# The Lindhard–Scharff coefficient in reduced units

## Premises

**Student:** The electronic energy loss of a slow ion is to take the form $k\sqrt{\epsilon}$, with a coefficient $k$ built from two nuclear charges and two masses. Which parts of that are assumed, and which are derived?

**Lecturer:** We assume a model of the target and a law for the drag on the ion. From them we derive the units of energy and length, the square root, and the powers and the numerical factor in $k$. We work in SI units, write $q$ for the elementary charge and $m$ for the electron mass, and abbreviate $e^2=q^2/(4\pi\varepsilon_0)$, where $\varepsilon_0$ is the vacuum permittivity. The Bohr radius and the Bohr velocity are

$$a_0=\frac{\hbar^2}{me^2},\qquad v_0=\frac{e^2}{\hbar},\qquad\text{so that}\qquad mv_0^2=\frac{e^2}{a_0}. \tag{1}$$

The ion has atomic number $Z_1$, mass $M_1$, speed $v$ and laboratory energy $E=M_1v^2/2$. A target atom has atomic number $Z_2$ and mass $M_2$. For a recurring combination I write

$$\zeta=Z_1^{2/3}+Z_2^{2/3}.$$

There are four premises.

**P1.** The motion is nonrelativistic. The target atoms are at rest, at random positions, with number density $N$. The coordinate $x$ is the path length along the trajectory of the ion.

**P2.** The ion loses energy in two independent ways: by classical elastic collisions with one atom at a time, and by a continuous drag from the electrons. The mean loss per unit path is

$$-\frac{dE}{dx}=N\,(S_n+S_e), \tag{2}$$

which defines the nuclear and electronic stopping cross sections $S_n$ and $S_e$. Each is positive and has the dimension of energy times area.

**P3.** The elastic collisions follow the screened Coulomb potential

$$V(r)=\frac{Z_1Z_2e^2}{r}\,\phi\!\left(\frac ra\right). \tag{3}$$

The function $\phi$ is the same for all pairs. It is positive and decreases fast enough for $S_n$ to be finite. The screening length of the pair is defined by $a^{-2}=a_1^{-2}+a_2^{-2}$, where $a_1$ and $a_2$ are the Thomas–Fermi lengths of the two neutral atoms.

**P4.** For speeds $v<v_0Z_1^{2/3}$ the drag obeys the Lindhard–Scharff law

$$S_e=\xi\,8\pi e^2a_0\,\frac{Z_1Z_2}{\zeta^{3/2}}\,\frac{v}{v_0},\qquad \xi=Z_1^{1/6}. \tag{4}$$

## A drag proportional to speed

**Student:** Then P4 hands you the square root, because $v$ is proportional to $\sqrt E$. Why should the drag go as the first power of the speed? An ion that moves twice as fast meets twice as many electrons per second and hits each twice as hard, which makes a square.

**Lecturer:** Your count takes the electrons to be at rest. Take instead a uniform gas of independent electrons at zero temperature, with density $n$, whose velocities fill a sphere of radius $v_F$, the Fermi velocity. Treat the ion as an infinitely heavy, spherically symmetric scatterer that moves through the gas with $v<v_F$.

In the rest frame of the ion, an electron of velocity $\mathbf u$ scatters elastically through an angle $\vartheta$. It gives the ion the momentum $mu(1-\cos\vartheta)$ along $\mathbf u$, and the transverse part averages to zero around that direction. Define the transport cross section

$$\sigma_{\rm tr}(u)=\int(1-\cos\vartheta)\,d\sigma ,$$

and take it to be continuous in $u$. A group of electrons of density $dn$ has the flux $u\,dn$, so it exerts the force $m\,\mathbf u\,u\,\sigma_{\rm tr}(u)\,dn$.

**Student:** You have let each electron scatter freely, although most of the final states are occupied.

**Lecturer:** The blocking terms cancel. Let two states of equal speed have occupations $f$ and $f'$. For a spherical scatterer the transition rate $W$ between them depends on the angle between the two velocities, so it is the same in both directions. The net flow from the first state to the second is

$$W\,[f(1-f')-f'(1-f)]=W\,(f-f'),$$

and this is the flow that we would have written without blocking.

Now we sum over the electrons. Seen from the ion, the occupied sphere is centred on $-\mathbf v$, and inside it $dn=3n\,d^3u/(4\pi v_F^3)$. Let $\mu$ be the cosine of the angle between $\mathbf u$ and $\mathbf v$. The surface of the sphere satisfies $u^2+2uv\mu+v^2=v_F^2$, whose positive root is

$$u_{\max}(\mu)=-v\mu+\sqrt{v_F^2-v^2(1-\mu^2)}=v_F-v\mu+O(v^2).$$

With $d^3u=2\pi u^2\,du\,d\mu$, the component of the force along $\mathbf v$ is

$$F=\frac{3nm}{2v_F^3}\int_{-1}^{1}d\mu\;\mu\int_0^{u_{\max}(\mu)}u^4\,\sigma_{\rm tr}(u)\,du . \tag{5}$$

At $v=0$ the inner integral does not depend on $\mu$, and the outer one vanishes. To first order in $v$, the shift of the upper limit changes the inner integral by $-v\mu\,v_F^4\sigma_{\rm tr}(v_F)$. Since $\int_{-1}^1\mu^2d\mu=2/3$, the force to this order is

$$F=-n\,m\,v_F\,\sigma_{\rm tr}(v_F)\,v . \tag{6}$$

The energy lost per unit path is $-F$, which is proportional to $v$. One factor of speed in your count has become $v_F$, because the rate of encounters is set by the motion of the electrons.

**Student:** Equation (6) contains neither $8\pi$ nor $Z_1^{1/6}$. You have not derived (4).

**Lecturer:** Equation (6) establishes the first power of $v$ for the electron gas. The magnitude of (4) and its dependence on $Z_1$ and $Z_2$ remain a premise, and the coefficient $k$ will be a consequence of that premise. I shall carry $\xi$ as a symbol until the last step, so that its contribution can be traced.

## The screening length

**Student:** P3 refers to Thomas–Fermi lengths without giving them. Any numerical factor in them will end up in $k$, so where does that factor come from?

**Lecturer:** It comes from scaling the Thomas–Fermi equation. Take a neutral atom of atomic number $Z$, and let $-U(r)$ be the potential energy of an electron in it. The Thomas–Fermi model treats the electrons at each point as a degenerate gas with two spin states, of density $n=p_F^3/(3\pi^2\hbar^3)$, where $p_F$ is the local Fermi momentum. For the neutral atom the highest occupied energy is zero, so $p_F^2/(2m)=U$. Poisson's equation for $r>0$ then reads

$$\frac1r\frac{d^2(rU)}{dr^2}=4\pi e^2n=\frac{4e^2}{3\pi}\left(\frac{2mU}{\hbar^2}\right)^{3/2}.$$

Put $U=Ze^2\chi/r$. The bare nucleus at small $r$ requires $\chi(0)=1$, and neutrality requires $\chi(\infty)=0$. Using $me^2/\hbar^2=1/a_0$, we get

$$\frac{d^2\chi}{dr^2}=\frac{4}{3\pi}\left(\frac{2}{a_0}\right)^{3/2}Z^{1/2}\,\frac{\chi^{3/2}}{r^{1/2}} .$$

Now write $r=a_Zy$. The equation becomes

$$\frac{d^2\chi}{dy^2}=\left[\frac{4}{3\pi}\left(\frac{2a_Z}{a_0}\right)^{3/2}Z^{1/2}\right]\frac{\chi^{3/2}}{y^{1/2}} .$$

The Thomas–Fermi length is defined as the $a_Z$ that makes the bracket equal to one, which removes $Z$ from the equation. Solving for it gives

$$a_Z=c\,a_0Z^{-1/3},\qquad c=\frac12\left(\frac{3\pi}{4}\right)^{2/3}. \tag{7}$$

The pure number $c$ equals 0.8853. The combination rule of P3 gives $a^{-2}=(Z_1^{2/3}+Z_2^{2/3})/(ca_0)^2$, that is,

$$a=\frac{c\,a_0}{\zeta^{1/2}} . \tag{8}$$

## The reduced energy and the reduced path

**Student:** With a length in hand I could make the energy dimensionless by dividing by $Z_1Z_2e^2/a$, and the path by multiplying by $N\pi a^2$. Why bring in the masses?

**Lecturer:** We choose the units so that the nuclear stopping becomes one function for all pairs, and the elastic collision contains the masses. The energy of the relative motion is

$$E_c=\frac{M_2}{M_1+M_2}\,E .$$

For impact parameter $p$, the classical deflection angle in a central potential, measured in the centre-of-mass frame, is

$$\Theta=\pi-2p\int_{r_0}^\infty\frac{dr}{r^2\sqrt{1-V(r)/E_c-p^2/r^2}},$$

where $r_0$ is the zero of the expression under the root. Substitute $r=ay$ and $p=a\beta$, and insert (3). Then $V/E_c=\phi(y)/(\epsilon y)$, provided that we define

$$\epsilon=\frac{aE_c}{Z_1Z_2e^2}=\frac{E}{E_L},\qquad E_L=\frac{Z_1Z_2e^2}{a}\,\frac{M_1+M_2}{M_2}. \tag{9}$$

The angle becomes

$$\Theta=\pi-2\beta\int_{y_0}^\infty\frac{dy}{y^2\sqrt{1-\phi(y)/(\epsilon y)-\beta^2/y^2}},$$

with $y_0=r_0/a$. Charges and masses have disappeared, and $\Theta$ is a function of $\epsilon$ and $\beta$. This $\epsilon$ is the reduced energy.

**Student:** That accounts for the energy unit. The deflection angle says nothing yet about a unit of path.

**Lecturer:** For that we need the energy transferred. The centre of mass moves with speed $v_c=M_1v/(M_1+M_2)$, so in its frame the target atom has speed $v_c$. The collision turns that velocity through $\Theta$ without changing its magnitude. The change of velocity therefore has magnitude $2v_c\sin(\Theta/2)$, and it is the same in the laboratory, where the atom started at rest. The atom receives the energy

$$T=2M_2v_c^2\sin^2\frac\Theta2=\gamma E\sin^2\frac\Theta2,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}. \tag{10}$$

By P1, the mean number of collisions in a path $dx$ with impact parameter between $p$ and $p+dp$ is $N\,dx\,2\pi p\,dp$. Hence

$$S_n=\int_0^\infty T\,2\pi p\,dp=\pi a^2\gamma E_L\,s_n(\epsilon),\qquad s_n(\epsilon)=\epsilon\int_0^\infty 2\beta\sin^2\frac{\Theta}{2}\,d\beta .$$

The function $s_n$ is the same for all pairs, because $\Theta(\epsilon,\beta)$ is. Insert this in (2) and divide by $E_L$. The nuclear part of $-d\epsilon/dx$ is $N\pi a^2\gamma\,s_n(\epsilon)$, and the factor in front is absorbed by the reduced path

$$\rho=\frac xL,\qquad L=\frac{1}{N\pi a^2\gamma}. \tag{11}$$

Equations (9) and (11) define the Lindhard–Scharff–Schiøtt (LSS) units. In them, (2) reads

$$-\frac{d\epsilon}{d\rho}=s_n+s_e,\qquad s_e=\frac{S_e}{S_L}, \tag{12}$$

where the unit of stopping cross section is

$$S_L=\frac{E_L}{NL}=\pi a^2\gamma E_L=4\pi aZ_1Z_2e^2\,\frac{M_1}{M_1+M_2}. \tag{13}$$

The density has cancelled from $S_L$, and so it cannot enter $s_e$.

## The coefficient

**Student:** Those units were built from collisions between nuclei. What entitles you to use them for the electrons?

**Lecturer:** Both losses change the same energy along the same path, so a change of variables in (2) acts on both terms. The electronic term keeps a dependence on the pair, and we now calculate it in three steps.

First divide (4) by (13). The factors $Z_1Z_2e^2$ cancel, and $8\pi/4\pi$ leaves a factor of two:

$$s_e=2\xi\,\frac{a_0}{a}\,\frac{1}{\zeta^{3/2}}\,\frac{M_1+M_2}{M_1}\,\frac{v}{v_0}.$$

By (8), $a_0/a=\zeta^{1/2}/c$, so

$$s_e=\frac{2}{c}\,\frac{\xi}{\zeta}\,\frac{M_1+M_2}{M_1}\,\frac{v}{v_0}. \tag{14}$$

Second, express the speed through $\epsilon$. We have $v^2=2E_L\epsilon/M_1$, and (1) gives $v_0^2=e^2/(ma_0)$. With (9),

$$\frac{v^2}{v_0^2}=2\,\frac{a_0}{a}\,Z_1Z_2\,\frac{m(M_1+M_2)}{M_1M_2}\,\epsilon .$$

Using (8) again and taking the root,

$$\frac{v}{v_0}=\left(\frac2c\right)^{1/2}(Z_1Z_2)^{1/2}\,\zeta^{1/4}\left[\frac{m(M_1+M_2)}{M_1M_2}\right]^{1/2}\sqrt\epsilon . \tag{15}$$

Third, insert (15) in (14). The powers of $2/c$ add to $1+1/2=3/2$, and so do those of $M_1+M_2$. The powers of $\zeta$ add to $-1+1/4=-3/4$, and those of $M_1$ to $-1-1/2=-3/2$. Thus $s_e=k\sqrt\epsilon$, with

$$k=\xi\left(\frac2c\right)^{3/2}\frac{(Z_1Z_2)^{1/2}}{\zeta^{3/4}}\;\frac{m^{1/2}(M_1+M_2)^{3/2}}{M_1^{3/2}M_2^{1/2}} . \tag{16}$$

The constant has a closed form. From (7), $2/c=4\,[4/(3\pi)]^{2/3}$, and therefore

$$\left(\frac2c\right)^{3/2}=8\cdot\frac{4}{3\pi}=\frac{32}{3\pi}.$$

**Student:** I wanted a formula in the two charges and the two atomic masses, and (16) has the electron mass in it. Can you drop it?

**Lecturer:** It is needed for the dimensions. The atomic masses appear with the total power $3/2-3/2-1/2=-1/2$, and $m^{1/2}$ makes $k$ a pure number. We can move it into the constant by fixing a unit of mass. Write $M_1=A_1m_u$ and $M_2=A_2m_u$, where $m_u$ is one atomic mass unit (amu). The masses then supply the factor $(m/m_u)^{1/2}$. Finally put $\xi=Z_1^{1/6}$, which combines with $Z_1^{1/2}$ to give $Z_1^{2/3}$. The result is

$$\boxed{\;s_e=k\sqrt\epsilon,\qquad k=C\,\frac{Z_1^{2/3}Z_2^{1/2}\,(A_1+A_2)^{3/2}}{\left(Z_1^{2/3}+Z_2^{2/3}\right)^{3/4}A_1^{3/2}A_2^{1/2}}\;} \tag{17}$$

with

$$C=\frac{32}{3\pi}\sqrt{\frac{m}{m_u}} . \tag{18}$$

Numerically, $C$ = 0.07952. This value belongs to masses expressed in amu; by (18), a different mass unit changes $C$ as the inverse square root of that unit.

## Consequences and range

**Student:** Something looks wrong. The drag law (4) does not contain the mass of the target atom, yet $k$ does. Do the electrons now know which isotope they belong to?

**Lecturer:** The target mass entered through the units, and it leaves when we convert back. The physical cross section is $S_e=S_L\,k\sqrt{E/E_L}$. Collect the mass factors of $S_L$, $k$ and $E_L^{-1/2}$, in that order:

$$\frac{M_1}{M_1+M_2}\cdot\frac{(M_1+M_2)^{3/2}}{M_1^{3/2}M_2^{1/2}}\cdot\frac{M_2^{1/2}}{(M_1+M_2)^{1/2}}=\frac{1}{M_1^{1/2}} .$$

What remains is $\sqrt{E/M_1}$, which is proportional to the speed, as (4) requires.

**Student:** The constant $c$ is also absent from (4) and present in $k$. If I prefer another screening length, do I get another energy loss?

**Lecturer:** You get another $k$ and the same energy loss. Replace $a$ by $\lambda a$ in the definitions of the units, and keep (4) fixed. By (13), $S_L$ is multiplied by $\lambda$. By (9), $\sqrt\epsilon$ at a given $E$ is multiplied by $\lambda^{1/2}$. Since $k=S_e/(S_L\sqrt\epsilon)$, the coefficient is multiplied by $\lambda^{-3/2}$, and the product $S_Lk\sqrt\epsilon$ is unchanged. The value (17) must therefore be used with the screening length (8). A change of $\xi$ is a different matter: it changes the drag law itself, and by (16) it changes $k$ in proportion.

**Student:** Then what have the reduced units gained, if $k$ still changes from one pair to the next?

**Lecturer:** Equation (2) contained five parameters of the ion and the target: two charges, two masses and a density. Equation (12) has become

$$-\frac{d\epsilon}{d\rho}=s_n(\epsilon)+k\sqrt\epsilon , \tag{19}$$

which contains one. Two pairs with the same $k$ have the same mean reduced loss at each reduced energy at which P4 holds for both.

The curves of $k$ against $Z_1$ flatten and draw together for heavy ions, so quite different pairs can have nearly the same reduced loss. They follow from (17) with the ion mass set to $A_1=2Z_1$, for targets of carbon, silicon, germanium and gold with $A_2$ = 12, 28, 73 and 197. Toward light ions $k$ rises steeply, and it is largest in the heaviest target.

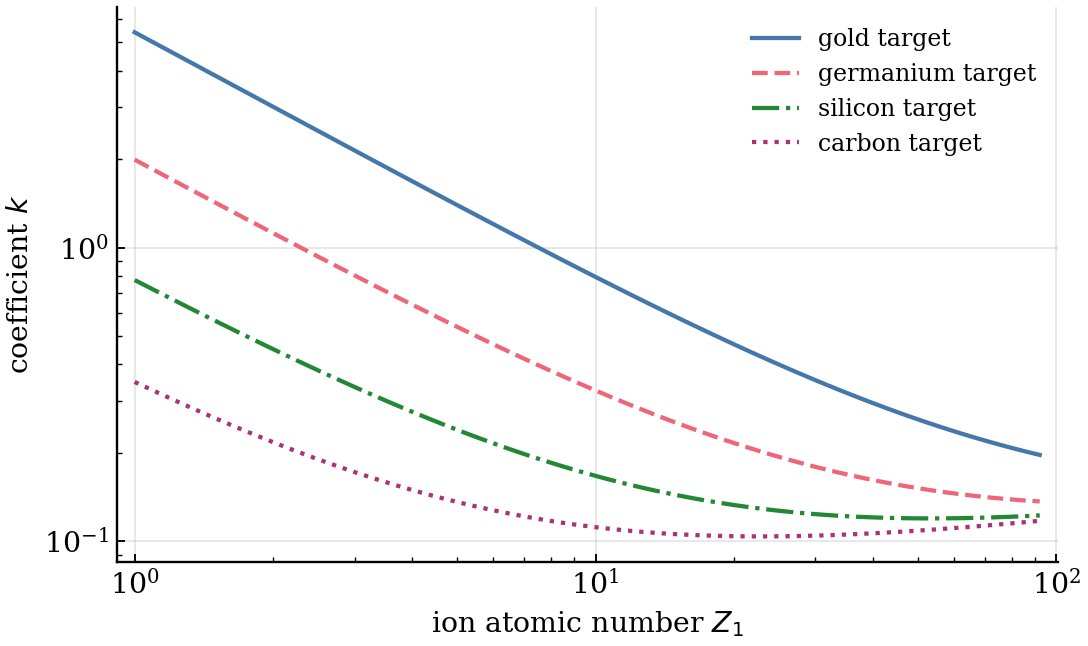

The dependence on the ion mass can be read off by writing the mass factor of (17) as $(1+A_2/A_1)^{3/2}A_2^{-1/2}$. For fixed charges and a fixed target, a lighter ion has a larger $k$. For an ion in a target of its own kind, with $Z_1=Z_2=Z$ and $A_1=A_2=A$, the charge factor is $2^{-3/4}Z^{2/3}$ and the mass factor is $2^{3/2}A^{-1/2}$, so

$$k=2^{3/4}C\,\frac{Z^{2/3}}{A^{1/2}} . \tag{20}$$

The prefactor $2^{3/4}C$ equals 0.1337.

**Student:** You have not specified $\phi$, so you cannot evaluate $s_n$. Does $k$ tell us anything about how far the ion goes?

**Lecturer:** It gives an upper bound. Between collisions the drag acts by itself, and $d\epsilon/d\rho=-k\sqrt\epsilon$ is equivalent to

$$\frac{d\sqrt\epsilon}{d\rho}=-\frac k2 .$$

At a collision the energy of the ion cannot rise, because the transfer (10) is not negative. An ion that starts with energy $E_i$, or reduced energy $\epsilon_i=E_i/E_L$, therefore satisfies

$$\sqrt\epsilon\le\sqrt{\epsilon_i}-\frac{k\rho}{2}$$

along its trajectory. The left side cannot be negative, so $\rho\le2\sqrt{\epsilon_i}/k$. In physical units, with $NS_e=(E_L/L)\,k\sqrt\epsilon$, the path length is at most

$$x_{\max}=\frac{2L\sqrt{\epsilon_i}}{k}=\frac{2E_i}{NS_e(E_i)} . \tag{21}$$

The depth reached below the entry surface cannot exceed the path length, so (21) bounds the depth as well, for any $\phi$ allowed by P3.

**Student:** And over what range may I use these results?

**Lecturer:** Over the range of the premises: nonrelativistic motion through randomly placed atoms, independent elastic and electronic losses, the screening length (8), and the drag law (4). The speed condition of P4 is, in terms of energy,

$$E<E_{\max}=\tfrac12M_1v_0^2\,Z_1^{4/3}. \tag{22}$$

The ion does not gain energy, so if the starting energy satisfies (22), the condition holds along the whole path.

## Boron in a model silicon target

**Student:** Then take an implant, and work it both ways. If the reduced units are right, they must reproduce the loss that (4) gives directly.

**Lecturer:** Take boron ions with $Z_1$ = 5 and $M_1$ = 11 amu, entering at $E_i$ = 10 keV. The model target consists of randomly placed silicon atoms with $Z_2$ = 14 and $M_2$ = 28 amu, at an assumed density of $N$ = 50 atoms per nm³. The limit (22) is 2.33 MeV, so the starting energy lies inside the range of P4.

The charges give $\zeta$ = 8.733. In (17), the charge factor $Z_1^{2/3}Z_2^{1/2}/\zeta^{3/4}$ is 2.154, and the mass factor $(A_1+A_2)^{3/2}/(A_1^{3/2}A_2^{1/2})$ is 1.262. Multiplying both by $C$ gives

**$k$ = 0.216.**

The units and the reduced quantities at entry are:

| Quantity | Equation | Value |
|---|---|---|
| Screening length $a$ | (8) | 0.0159 nm |
| Energy unit $E_L$ | (9) | 8.86 keV |
| Mass-transfer factor $\gamma$ | (10) | 0.810 |
| Path unit $L$ | (11) | 31.3 nm |
| Cross-section unit $S_L$ | (13) | 5.66 eV nm² |
| Reduced energy $\epsilon_i$ | (9) | 1.13 |
| Reduced electronic loss $k\sqrt{\epsilon_i}$ | (17) | 0.230 |

Converting back, $S_e=S_Lk\sqrt{\epsilon_i}$ = 1.30 eV nm².

For the direct route, the starting speed is $v/v_0$ = 0.191. Inserted in (4), it gives $S_e$ = 1.30 eV nm², the same value.

**Student:** Which of these numbers depend on the density that you assumed?

**Lecturer:** In the table it is $L$, which varies as $1/N$. The coefficient $k$, the reduced energy and the cross section $S_e$ do not contain $N$. The loss per unit path is proportional to $N$, and the bound (21) is inversely proportional to it. At the assumed density, a boron ion entering the model target loses $NS_e$ = 65.0 eV/nm to the electrons, and its path is no longer than $x_{\max}$ = 308 nm.